## Distance beyond which negative ions etch the film

A flat disc target of radius $a$ faces a parallel substrate at distance $d>0$, and both are centred on the same axis. Positive ions strike the target with uniform flux $J$ (ions per unit area and time). The following quantities are defined per positive ion striking the target:

- $Y_t$ is the mean number of neutral target atoms emitted, with a cosine angular distribution.
- $Y_n$ is the mean number of negative ions emitted and accelerated towards the substrate.

The film yield $Y_f$ is the net number of film atoms lost per arriving negative ion. If an ion ejects $S$ film atoms on average and is itself retained with probability $s$, then $Y_f=S-s$.

The premises are as follows. No particle collides with the gas. Every neutral atom that reaches the film sticks. Negative ions are the sole cause of atom loss from the film, and atoms lost from it do not return. Atoms of all elements are counted alike. "Net etched" means that a film already present loses more atoms per unit area and time than it gains.

### Problem 1. What the substrate centre sees

Let each target ion cause the emission of $N(\theta)$ particles per steradian at angle $\theta$ to the target normal, independent of azimuth. The particles travel in straight lines. Find the particle flux at the substrate centre.

**Solution.** Consider a target ring of radius $\rho=d\tan\theta$. Its area is

$$
dA=2\pi\rho\,d\rho=2\pi d^2\,\frac{\sin\theta}{\cos^3\theta}\,d\theta .
$$

Each point of the ring lies at distance $r=d/\cos\theta$ from the substrate centre. A small substrate area $\delta A$ there subtends the solid angle $\delta A\cos\theta/r^2$, because its normal is inclined by $\theta$ to the line of flight. The ring therefore contributes the flux

$$
d\Gamma=J N(\theta)\,\frac{\cos\theta}{r^2}\,dA
=J N(\theta)\,2\pi\sin\theta\,d\theta .
$$

The distance has cancelled from the integrand. It remains in the upper limit, which is set by the edge of the disc:

$$
\Gamma(d)=J\int_0^{\theta_a}N(\theta)\,2\pi\sin\theta\,d\theta,
\qquad \tan\theta_a=\frac ad .
$$

The flux at the centre is thus $J$ times the number of particles that one target ion sends into a cone of half-angle $\theta_a$ about the normal. As $d$ grows the cone narrows. Particles emitted at wide angles are lost from the count, while those emitted close to the normal remain in it.

### Problem 2. Arrival of neutral atoms

Apply the cone rule to neutral atoms with cosine emission.

**Solution.** The cosine distribution has the form $N_t(\theta)=C\cos\theta$ for $0\le\theta\le\pi/2$. Its integral over the hemisphere must equal $Y_t$:

$$
C\int_0^{\pi/2}\cos\theta\,2\pi\sin\theta\,d\theta=\pi C=Y_t,
\qquad N_t(\theta)=\frac{Y_t}{\pi}\cos\theta .
$$

The cone rule then gives

$$
\Gamma_t(d)=2JY_t\int_0^{\theta_a}\sin\theta\cos\theta\,d\theta
=JY_t\sin^2\theta_a .
$$

Since $\tan\theta_a=a/d$, it follows that $\sin^2\theta_a=a^2/(a^2+d^2)$, and

$$
\Gamma_t(d)=JY_t\,\frac{a^2}{a^2+d^2}.
$$

Two limits check the expression. For $d\to0$ the centre receives the full emitted flux $JY_t$. For $d\gg a$ the flux tends to $JY_t a^2/d^2$, which is the inverse-square law for a source of area $\pi a^2$ that emits $Y_t/\pi$ atoms per steradian and ion along its normal.

### Problem 3. Arrival of negative ions

A negative ion of charge $-e$ leaves the target with kinetic energy $\varepsilon\le\varepsilon_m$ at angle $\theta_0$ to the normal. It crosses a planar sheath in which the potential rises by $V$ from the target to the plasma. The sheath thickness is neglected against $a$ and $d$, and the space from the sheath to the substrate is taken as free of fields. Find the largest angle of flight behind the sheath and the ion flux at the substrate centre.

**Solution.** The sheath field is normal to the target. It leaves the transverse velocity unchanged and adds $eV$ to the kinetic energy of the normal motion. With $\psi$ the angle of flight behind the sheath,

$$
\tan^2\psi=\frac{\varepsilon\sin^2\theta_0}{\varepsilon\cos^2\theta_0+eV}.
$$

As $\theta_0$ rises from 0 to $\pi/2$, the numerator grows and the denominator falls. The largest value at fixed $\varepsilon$ is therefore $\varepsilon/(eV)$, reached at grazing emission. This value grows with $\varepsilon$, so

$$
\tan\psi_m=\sqrt{\frac{\varepsilon_m}{eV}} .
$$

All negative ions fly within a cone of half-angle $\psi_m$. If $\psi_m\le\theta_a$, this cone lies wholly inside the acceptance cone of Problem 1. The integral then counts every emitted ion:

$$
\Gamma_n=JY_n
\qquad\text{for}\qquad
d\le d_\parallel=a\sqrt{\frac{eV}{\varepsilon_m}} .
$$

Within this range the flux at the centre does not depend on distance, and it equals that of a strictly parallel beam. The reason is that ions which leave the axial region sideways are replaced by ions from other parts of the uniform disc. For a strictly parallel beam, $\psi_m=0$ and the result holds at every $d$.

### Problem 4. The threshold distance

Combine the two fluxes and find the distances at which the film at the substrate centre is net etched.

**Solution.** The centre gains $\Gamma_t$ atoms and loses $Y_f\Gamma_n$ atoms per unit area and time. The retained negative ions are already included in $Y_f=S-s$. For a film of constant atomic density $n$, the thickness $h$ changes at the rate

$$
\frac{dh}{dt}=\frac Jn\left[Y_t\,\frac{a^2}{a^2+d^2}-Y_nY_f\right].
$$

It is convenient to define the ratio

$$
\kappa=\frac{Y_nY_f}{Y_t}.
$$

The film is net etched when $a^2/(a^2+d^2)<\kappa$. For $0<\kappa<1$ this inequality can be inverted:

$$
a^2+d^2>\frac{a^2}{\kappa}
\quad\Longrightarrow\quad
\boxed{\,d>d_c=a\left[\frac{Y_t}{Y_nY_f}-1\right]^{1/2}}
$$

The remaining cases follow from the same inequality:

- For $\kappa\ge1$ the centre is net etched at every $d>0$, because $a^2/(a^2+d^2)<1$.
- For $\kappa\le0$ it is not net etched at any distance. This case includes $Y_f\le0$, where an arriving ion adds at least as many atoms as it removes.

The flux $J$ has cancelled from $d_c$. At fixed yields, a larger ion flux speeds up growth or loss but does not move the boundary between them. If the beam has a finite divergence, the formula for $d_c$ also requires $d_c\le d_\parallel$, and the etching condition then applies to distances up to $d_\parallel$.

### Problem 5. The rim of the ion footprint

Let the negative ions now be strictly parallel. They strike a disc of radius $a$ on the substrate with uniform flux $JY_n$. Take a film point just inside the rim of this footprint and find the distance beyond which it is net etched. Compare the result with $d_c$.

**Solution.** The foot of the perpendicular from the film point to the target lies at the edge of the target disc. Use polar coordinates $(r,\varphi)$ in the target plane about this foot, with $\varphi=0$ towards the disc centre. The disc then occupies

$$
0\le r\le 2a\cos\varphi,\qquad -\frac\pi2\le\varphi\le\frac\pi2 .
$$

A target element at $r$ lies at distance $\sqrt{r^2+d^2}$ from the film point. Both the emission angle and the angle of incidence have the cosine $d/\sqrt{r^2+d^2}$. The neutral flux at the rim is

$$
\Gamma_{t,\mathrm{rim}}
=\frac{JY_t}{\pi}\int_{-\pi/2}^{\pi/2}d\varphi
\int_0^{2a\cos\varphi}\frac{d^2\,r\,dr}{(r^2+d^2)^2}.
$$

The radial integral gives

$$
\Gamma_{t,\mathrm{rim}}
=\frac{JY_t}{2\pi}\int_{-\pi/2}^{\pi/2}
\left[1-\frac{d^2}{d^2+4a^2\cos^2\varphi}\right]d\varphi .
$$

For the second term, substitute $t=\tan\varphi$:

$$
\int_{-\infty}^{\infty}\frac{d^2\,dt}{d^2t^2+d^2+4a^2}
=\frac{\pi d}{\sqrt{d^2+4a^2}} .
$$

Hence

$$
\Gamma_{t,\mathrm{rim}}=\frac{JY_t}{2}
\left[1-\frac{d}{\sqrt{d^2+4a^2}}\right].
$$

The loss is $JY_nY_f$, as at the centre. Net etching at the rim therefore requires

$$
q=\frac{d}{\sqrt{d^2+4a^2}}>1-2\kappa .
$$

For $0<\kappa<1/2$ the right-hand side is positive. Since $d=2aq/\sqrt{1-q^2}$ increases with $q$, and $1-(1-2\kappa)^2=4\kappa(1-\kappa)$, the condition becomes

$$
d>d_r=a\,\frac{1-2\kappa}{\sqrt{\kappa(1-\kappa)}} .
$$

In the same notation $d_c=a\sqrt{(1-\kappa)/\kappa}$, so that

$$
\frac{d_r}{d_c}=\frac{1-2\kappa}{1-\kappa}<1 .
$$

For $d_r<d<d_c$ the film grows at the centre while it is removed at the rim. Growth at the centre is therefore no proof of growth over the whole footprint. For $1/2\le\kappa<1$ the rim is net etched at every $d>0$, although the centre still grows when $d<d_c$.

### Problem 6. Yields of a samarium–gold alloy target

A model samarium–gold target has the atomic fraction $x$ of gold in its bulk. Its surface composition has reached a steady state. No atoms return to the target, and diffusion between the altered surface layer and the bulk is neglected. Assume that all negative ions are Au$^-$ and that a fraction $\beta$ of the emitted gold leaves in this form. Let $Y$ be the total number of metal atoms emitted per target ion, neutral or charged, and let all other emitted atoms be neutral. Express $d_c$ in terms of $x$, $\beta$ and $Y_f$.

**Solution.** In the steady state the altered layer keeps its thickness and composition while it moves into the target. The atoms that leave it must therefore have the composition of the bulk that enters it. Of the $Y$ emitted atoms, $xY$ are gold and $(1-x)Y$ are samarium. The definition of $\beta$ gives

$$
Y_n=\beta xY,\qquad Y_t=(1-\beta x)Y .
$$

The total yield cancels from the ratio:

$$
\kappa=\frac{\beta xY_f}{1-\beta x},
\qquad
d_c=a\left[\frac{1-\beta x}{\beta xY_f}-1\right]^{1/2}.
$$

At a fixed distance this relation also gives a limiting gold fraction. Let $\beta$ and $Y_f>0$ be independent of $x$. The condition $\kappa>a^2/(a^2+d^2)$ then becomes

$$
\beta x\left[1+Y_f\left(1+\frac{d^2}{a^2}\right)\right]>1,
$$

and the centre is net etched when

$$
x>x_c=\frac{1}{\beta\left[1+Y_f(1+d^2/a^2)\right]} .
$$

If $x_c\ge1$, no gold fraction up to 1 satisfies this condition.

### Problem 7. A samarium–gold contact film on a wafer

A samarium–gold contact film lies on a semiconductor wafer whose radius exceeds that of the target. The given conditions are:

- target radius $a=$ 50 mm and gold fraction $x=$ 0.5
- sheath potential $V=$ 1000 V
- ion flux $J=$ 5 × 10¹⁵ cm$^{-2}$ s$^{-1}$

The model uses these assumed parameters:

- total target yield $Y=$ 2 and negative-ion fraction $\beta=$ 0.15
- ejected film atoms per negative ion $S=$ 4 and retention probability $s=$ 0.5
- largest emission energy of the negative ions $\varepsilon_m=$ 10 eV
- atomic density of the film $n=$ 4 × 10²² cm$^{-3}$

Take $S$, $s$ and $n$ as constant during the process. Find the threshold distances, and decide whether the film grows at wafer distances of 40, 60 and 100 mm. At the largest of these distances, find the time needed to remove a film of thickness 20 nm at the centre, and the limiting gold fraction.

**Solution.** The yields of the model are $Y_n=$ 0.150, $Y_t=$ 1.85 and $Y_f=S-s=$ 3.50. They give $\kappa=$ 0.284, which lies between 0 and 1/2. The thresholds are therefore

$$
d_c=a\sqrt{\frac{1-\kappa}{\kappa}},\qquad
d_r=d_c\,\frac{1-2\kappa}{1-\kappa},
$$

with the values $d_c=$ 79.4 mm at the centre and $d_r=$ 48.0 mm at the rim.

The collimation condition must also be met. The largest angle of flight is $\psi_m=$ 5.71 degrees, and the centre receives the full flux $JY_n$ up to $d_\parallel=$ 500 mm. Both $d_c$ and the three wafer distances lie below this limit. The rim values are those of the strictly parallel beam of Problem 5.

Equating the arrival of neutral atoms with the loss $Y_nY_f$ gives the two thresholds, shown here as crossings of the gain curves with the loss line. The fluxes $\Gamma_t$ and $\Gamma_{t,\mathrm{rim}}$, divided by $J$, are plotted against $d$ for $a=$ 50 mm, $Y_t=$ 1.85 and $Y_nY_f=$ 0.525. The rim curve meets the loss line at the smaller distance $d_r$, and between $d_r$ and $d_c$ only the centre still gains more atoms than it loses.

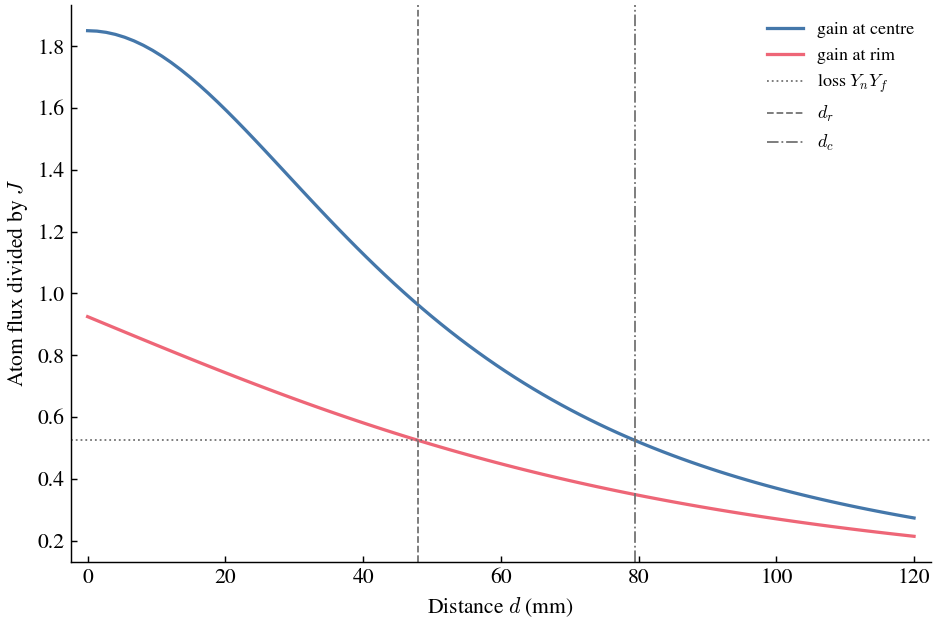

The net gain of film atoms per unit area, divided by $J$, is

$$
g_c=Y_t\frac{a^2}{a^2+d^2}-Y_nY_f,\qquad
g_r=\frac{Y_t}{2}\left[1-\frac{d}{\sqrt{d^2+4a^2}}\right]-Y_nY_f .
$$

| $d$ (mm) | $g_c$ (centre) | $g_r$ (rim) | Result |
|---|---|---|---|
| 40 | 0.603 | 0.0565 | growth at both places |
| 60 | 0.233 | −0.0759 | growth at the centre, loss at the rim |
| 100 | −0.155 | −0.254 | loss at both places |

At 100 mm the film at the centre becomes thinner at the rate

$$
-\frac{dh}{dt}=-\frac{Jg_c}{n},
$$

which is 0.194 nm/s. The stated film is removed there after 103 s.

The limiting gold fraction at this distance is $x_c=$ 0.360. It lies below the fraction in the target, in agreement with the loss found at the centre. Within the model, two changes restore growth at the centre: moving the wafer closer than $d_c$, or keeping it at 100 mm and lowering the gold fraction of the target below $x_c$.